# Low-temperature limit of adiabatic ion–dipole capture

An ion of charge $q$ approaches a linear molecule with dipole moment $D$, polarizability $\alpha$ and rotational constant $B$. The reduced mass of the pair is $\mu$. This page shows that in the adiabatic-channel model the thermal capture rate coefficient levels off, for $k_BT\ll B$, at

$$k_{\rm lim}=2\pi\kappa\sqrt{\frac{\alpha_{\rm eff}}{\mu}},\qquad \alpha_{\rm eff}=\alpha+\frac{D^2}{3B},\qquad \kappa=\frac{q}{4\pi\varepsilon_0}. \tag{1}$$

It also derives the term linear in $T$ and a bound on the contribution of excited rotational states.

## Premises and conventions

We use SI units, take $q>0$ and express $B$ as an energy. At separation $R$ the ion produces a field of magnitude $F=\kappa/R^2$ at the molecule. For Gaussian units, set $\kappa=q$ and read $\alpha$ as a volume.

- **P1, interaction.** The ion is a structureless point charge. The molecule is a rigid, closed-shell linear rotor with levels $Bj(j+1)$, a point dipole along its axis and an isotropic polarizability $\alpha>0$. The interaction is the sum of the charge–dipole and charge–induced-dipole energies.
- **P2, adiabatic rotation.** The rotor stays in the eigenstate of the fixed-$R$ Hamiltonian that connects to its initial state $(j,m)$. Here $m$ is the projection of its angular momentum on the line joining the partners, in units of $\hbar$. Each pair $(j,m)$ is called a channel.
- **P3, classical relative motion.** The relative motion is classical, with a conserved orbital angular momentum $L$ treated as continuous ($L\gg\hbar$). The centrifugal energy is $L^2/(2\mu R^2)$ in every channel.
- **P4, capture.** A trajectory counts as captured if it reaches $R\to0$ without meeting a turning point.
- **P5, thermal ensemble.** Translation and rotation have Boltzmann distributions at the same temperature $T$.

The collision energy $E$ is the relative kinetic energy at infinite separation. Three dimensionless quantities recur:

$$x=\frac{DF}{B},\qquad \tau=\frac{k_BT}{B},\qquad \eta=\frac{D^2}{3B\,\alpha_{\rm eff}}.$$

They are the reduced field, the reduced temperature and the share of the permanent dipole in $\alpha_{\rm eff}$, with $0\le\eta<1$.

## Step 1. Channel potentials

Let $\theta$ be the angle between the dipole and the field. By P1, the rotor Hamiltonian at fixed $R$ is

$$\hat H=B\,\hat{\jmath}^{\,2}-DF\cos\theta-\tfrac12\alpha F^2, \tag{2}$$

where $\hat{\jmath}^{\,2}$ has eigenvalues $j(j+1)$. The Hamiltonian is symmetric about the field direction, so it conserves $m$.

Within a block of fixed $m$, $\cos\theta$ couples $j$ to $j\pm1$. The block is tridiagonal, with nonzero off-diagonal elements for $DF>0$. The first component of an eigenvector then fixes all the others, so the eigenvalues in a block are nondegenerate and keep their order as $F$ grows. Each can therefore be labelled by its zero-field $j$.

We define the channel potential $V_{jm}(F)$ as that eigenvalue minus $Bj(j+1)$, so that it vanishes at infinite separation. By P2 it is the potential energy of the relative motion. The ground channel $j=m=0$ carries the single subscript $0$.

## Step 2. Stark shift of the ground channel

Write $V_0=Bw(x)-\tfrac12\alpha F^2$, where $w$ is the lowest eigenvalue of $\hat{\jmath}^{\,2}-x\cos\theta$ in the block $m=0$. A nondegenerate eigenvalue is analytic in $x$. The substitution $\theta\to\pi-\theta$ reverses the sign of $x$ without changing the spectrum, so $w$ is even in $x$.

The recurrence relation of the Legendre polynomials gives the matrix elements

$$c_j=\langle j+1,0|\cos\theta|j,0\rangle=\frac{j+1}{\sqrt{(2j+1)(2j+3)}},$$

so that $c_0^2=1/3$ and $c_1^2=4/15$. For an eigenvector $\sum_j a_j|j,0\rangle$, the eigenvalue equation reads

$$\left[j(j+1)-w\right]a_j=x\,(c_{j-1}a_{j-1}+c_j\,a_{j+1}),\qquad c_{-1}=0. \tag{3}$$

Each power of $x$ raises $j$ by at most one, so $a_j/a_0=O(x^j)$. We solve the first three rows from the top down.

- Row $j=2$ gives $a_2/a_1=xc_1/6+O(x^3)$.
- Row $j=1$ then gives $a_1/a_0=xc_0/[2-w-x^2c_1^2/6+O(x^4)]$.
- Row $j=0$ states that $w=-xc_0\,a_1/a_0$.

Together they give

$$w=-\frac{x^2/3}{2-w-2x^2/45+O(x^4)}.$$

To lowest order $w=-x^2/6$. Inserting this on the right turns the denominator into $2+11x^2/90+O(x^4)$, and expanding gives

$$w=-\frac{x^2}{6}+\frac{11x^4}{1080}+O(x^6). \tag{4}$$

The first term is the second-order Stark shift $-D^2\kappa^2/(6BR^4)$. It has the same dependence on $R$ as the induction energy, and the two combine into

$$V_0(F)=-\frac12\alpha_{\rm eff}F^2+\frac{11D^4F^4}{1080B^3}+O(F^6). \tag{5}$$

In a weak field the ground-state rotor thus acts as a nonpolar particle with the additional polarizability $D^2/(3B)$.

## Step 3. Capture criterion

The centrifugal energy and the field both scale as $R^{-2}$. The effective potential of a channel can therefore be written as a function of $F$:

$$U(F)=\lambda F+V_{jm}(F),\qquad \lambda=\frac{L^2}{2\mu\kappa}.$$

By P3 and P4, capture requires $E>U(F)$ for every $F>0$. This is the condition $\lambda<(E-V_{jm})/F$ for every $F>0$, so trajectories are captured up to the critical value

$$\lambda_c(E)=\inf_{F>0}\frac{E-V_{jm}(F)}{F}. \tag{6}$$

If the infimum is negative, no trajectory is captured and we set $\lambda_c=0$.

The impact parameter $b$ obeys $L^2=2\mu Eb^2$, so the capture cross section is $\pi b_c^2=\pi\kappa\lambda_c/E$. Multiplying by the speed $\sqrt{2E/\mu}$ gives the rate coefficient of the channel at fixed energy:

$$k_{jm}(E)=\pi\kappa\,\lambda_c(E)\sqrt{\frac{2}{\mu E}}. \tag{7}$$

## Step 4. The barrier lies at weak field

Equation (6) involves all field strengths, whereas (5) is a weak-field series. Before using the series we must show that the infimum lies at small $F$ when $E$ is small.

By the variational principle, $w(x)$ is the minimum over normalized states of expectation values that are linear in $x$. A minimum of linear functions is concave, so $w''\le0$ and hence $V_0''\le-\alpha$. Primes denote derivatives with respect to the function's own argument.

The derivative of the function in (6) is

$$\frac{d}{dF}\,\frac{E-V_0}{F}=\frac{G(F)-E}{F^2},\qquad G(F)=V_0-FV_0'.$$

Now $G(0)=0$ and $G'=-FV_0''\ge\alpha F$, so $G$ rises monotonically from zero to infinity. The derivative changes sign once, from negative to positive, and the infimum is a single minimum at a field $F^\ddagger$ with

$$E=G(F^\ddagger),\qquad \lambda_c=-V_0'(F^\ddagger). \tag{8}$$

The second relation says that $U'(F^\ddagger)=0$, so $F^\ddagger$ is the field at the top of the centrifugal barrier of the critical trajectory.

Integrating $G'\ge\alpha F$ gives $G\ge\alpha F^2/2$, and therefore $F^\ddagger\le\sqrt{2E/\alpha}$. The barrier moves to zero field as $E\to0$, which justifies the use of (5) in that limit.

## Step 5. Ground-channel rate at low energy

Scale the field as $F=F_0\,y$ with $F_0=\sqrt{2E/\alpha_{\rm eff}}$. Inserting (5) into (6) and using $D^2=3B\eta\,\alpha_{\rm eff}$ gives

$$\frac{E-V_0}{F}=\sqrt{2\alpha_{\rm eff}E}\left[\frac12\left(\frac1y+y\right)-\frac{11}{60}\,\eta^2\,\frac EB\,y^3+O\!\left(\frac{E^2}{B^2}\right)\right].$$

The first term in the bracket has its minimum value 1 at $y=1$. To leading order, the reduced field and the separation at the barrier are then

$$x_0=\sqrt{\frac{6\eta E}{B}},\qquad R_0=\left(\frac{\alpha_{\rm eff}\kappa^2}{2E}\right)^{1/4}. \tag{9}$$

The condition $E\ll B$ thus makes the expansion parameter of (4) small at the barrier.

The second term in the bracket displaces the minimum by an amount of order $E/B$. Because the first term is stationary at $y=1$, this displacement changes the minimum value at order $E^2/B^2$. To first order we may evaluate the bracket at $y=1$ and insert the result into (7). The factors $\sqrt E$ cancel, leaving

$$k_0(E)=k_{\rm lim}\left[1-\frac{11}{60}\,\eta^2\,\frac EB+O\!\left(\frac{E^2}{B^2}\right)\right], \tag{10}$$

with $k_{\rm lim}$ as in (1).

## Step 6. A bound for every channel

Since $|\cos\theta|\le1$, Weyl's inequality limits the shift of each ordered eigenvalue by the dipole term to $DF$. Hence $V_{jm}\ge-DF-\tfrac12\alpha F^2$, and (6) gives

$$\lambda_c\le\min_{F>0}\left(\frac EF+D+\frac{\alpha F}{2}\right)=D+\sqrt{2\alpha E}.$$

By (7), every channel obeys

$$k_{jm}(E)\le2\pi\kappa\sqrt{\frac\alpha\mu}+\pi\kappa D\sqrt{\frac{2}{\mu E}}. \tag{11}$$

The right-hand side is the rate for a dipole locked along the field.

## Step 7. Thermal average

By P5, the thermal rate coefficient of one channel is the Maxwell average

$$\bar k_{jm}(T)=\frac{2}{\sqrt\pi\,(k_BT)^{3/2}}\int_0^\infty k_{jm}(E)\,\sqrt E\;e^{-E/k_BT}\,dE. \tag{12}$$

This distribution has the moments $\langle E\rangle=\tfrac32k_BT$ and $\langle E^{-1/2}\rangle=2/\sqrt{\pi k_BT}$. The total rate coefficient is the population-weighted sum

$$k(T)=\frac1Z\sum_{j,m}e^{-j(j+1)/\tau}\,\bar k_{jm}(T),\qquad Z=\sum_j(2j+1)\,e^{-j(j+1)/\tau}.$$

**Ground channel.** The function $k_0(E)$ is bounded, by (10) near $E=0$ and by (11) elsewhere. The remainder in (10) is therefore bounded by a constant times $(E/B)^2$ at all energies, and its average is $O(\tau^2)$. Averaging term by term with $\langle E\rangle=\tfrac32k_BT$ gives

$$\bar k_0(T)=k_{\rm lim}\left[1-\frac{11}{40}\,\eta^2\tau+O(\tau^2)\right]. \tag{13}$$

**Excited channels.** Averaging (11) shows that every $\bar k_{jm}$ lies between zero and the thermal locked-dipole rate

$$k_{\rm LD}=2\pi\kappa\left[\sqrt{\frac\alpha\mu}+D\sqrt{\frac{2}{\pi\mu k_BT}}\right]=k_{\rm lim}\left[\sqrt{1-\eta}+\sqrt{\frac{6\eta}{\pi\tau}}\right].$$

Any excited channel therefore differs from the ground channel by at most $k_{\rm LD}$. The excited channels have a total population $(Z-1)/Z$, which is less than $Z-1$, so

$$\frac{|k-\bar k_0|}{k_{\rm lim}}\le\Delta(\tau)=(Z-1)\left[\sqrt{1-\eta}+\sqrt{\frac{6\eta}{\pi\tau}}\right]. \tag{14}$$

Since $Z-1=3e^{-2/\tau}+5e^{-6/\tau}+\dots$, the bound $\Delta$ vanishes faster than any power of $\tau$ as $\tau\to0$.

## Result and range of validity

Combining (13) and (14) gives

$$\boxed{\,k(T)=2\pi\kappa\sqrt{\frac{\alpha+D^2/(3B)}{\mu}}\left[1-\frac{11}{40}\,\eta^2\,\frac{k_BT}{B}+O(\tau^2)\right]} \tag{15}$$

For $D>0$ the rate coefficient approaches its plateau from below, linearly in $T$. For $D=0$ it reduces to the Langevin value $k_L=2\pi\kappa\sqrt{\alpha/\mu}$. The plateau exceeds $k_L$ by the factor $\sqrt{\alpha_{\rm eff}/\alpha}$.

The derivation used P1–P5 and $\tau\ll1$. Premise P3 also sets a lower end to the temperature range. With $L_c^2=2\mu\kappa\lambda_c$ and the leading value $\lambda_c=\sqrt{2\alpha_{\rm eff}E}$, the critical angular momentum is

$$\frac{L_c}{\hbar}=\left(\frac{E}{E_q}\right)^{1/4},\qquad E_q=\frac{\hbar^4}{8\mu^2\kappa^2\alpha_{\rm eff}}. \tag{16}$$

Requiring $L_c\gg\hbar$ at thermal energies places the plateau in the window $E_q\ll k_BT\ll B$.

## Numerical illustration: C⁺ + OH as a closed-shell rotor

We represent OH by a closed-shell rotor in the sense of P1 and give the ion one elementary charge. The masses are 12 amu for C⁺ and 17 amu for OH, so $\mu$ = 7.03 amu. The rotor has three assumed, round parameters:

- a dipole moment $D$ of 1.7 debye;
- a rotational constant $B/(hc)$ of 19 cm⁻¹;
- a polarizability volume $\alpha/(4\pi\varepsilon_0)$ of 1.0 Å³.

All the numbers below belong to this model and are not data on the real molecule.

The rotational term $D^2/(3B)$ corresponds to a polarizability volume of 255 Å³, which makes $\eta$ = 0.9961. Equation (1) gives

$k_{\rm lim}$ = 1.41 × 10⁻⁸ cm³ s⁻¹.

This is 16.0 times the Langevin value of 8.83 × 10⁻¹⁰ cm³ s⁻¹.

The temperature window lies between $E_q/k_B$ = 1.4 × 10⁻⁷ K and $B/k_B$ = 27.3 K. At the collision energy $E/k_B$ = 1 K, equations (9) and (16) put the barrier at $R_0$ = 6.80 nm, with $x_0$ = 0.47 and $L_c/\hbar$ = 52.

To compare (15) with a calculation that does not use the series (4), we truncate (3) after $j=3$. The determinant condition is then a quadratic equation in $x^2$, whose smaller root gives $x$ as a function of $w$ on the ground channel. Equation (8) supplies $E$ and $\lambda_c$ along this curve, and (7) and (12) give $\bar k_0$ by quadrature.

| $T$ (K) | $\tau$ | $k/k_{\rm lim}$, (15) to first order | $\bar k_0/k_{\rm lim}$, quadrature | $\bar k_0$ (cm³ s⁻¹) | Bound $\Delta$, (14) |
|---|---|---|---|---|---|
| 0.5 | 0.0183 | 0.9950 | 0.9950 | 1.41 × 10⁻⁸ | 1.0 × 10⁻⁴⁶ |
| 1 | 0.0366 | 0.9900 | 0.9900 | 1.40 × 10⁻⁸ | 3.9 × 10⁻²³ |
| 2 | 0.0732 | 0.9800 | 0.9801 | 1.39 × 10⁻⁸ | 2.1 × 10⁻¹¹ |
| 4 | 0.146 | 0.9601 | 0.9603 | 1.36 × 10⁻⁸ | 1.3 × 10⁻⁵ |

In every row the bound on the excited channels is smaller than the departure of the ground channel from the plateau. That departure falls from 4.0 percent at 4 K to 0.50 percent at 0.5 K.

The ratio $k/k_{\rm lim}$ from (15) to first order is plotted against $T$ for $\eta$ = 0.9961 and $B/k_B$ = 27.3 K, with the four quadrature values of the ground channel as points. The points follow the straight line, which reaches the plateau from below as $T\to0$. The two outer curves add and subtract the bound $\Delta$ of (14) on the excited channels, and they separate visibly from the line only well above 4 K.

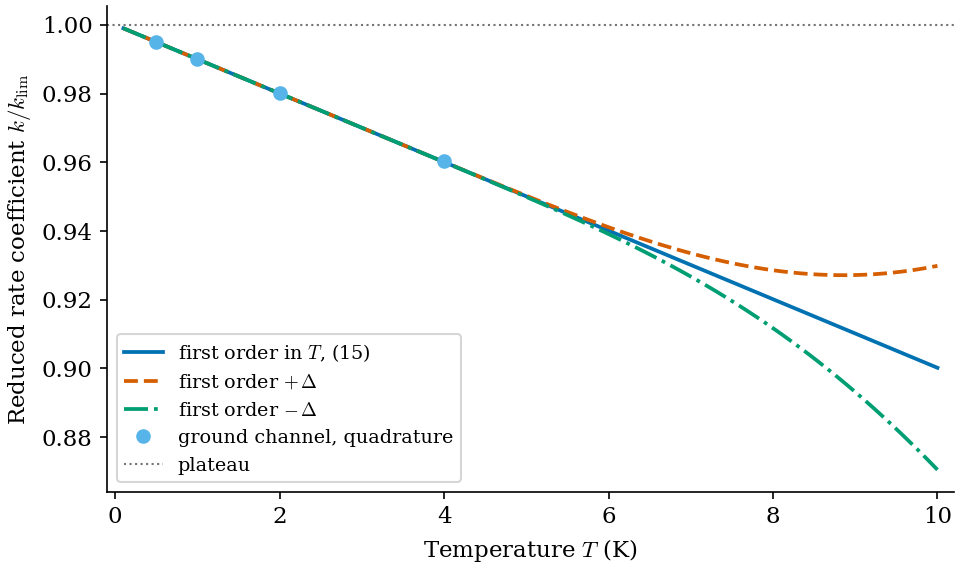

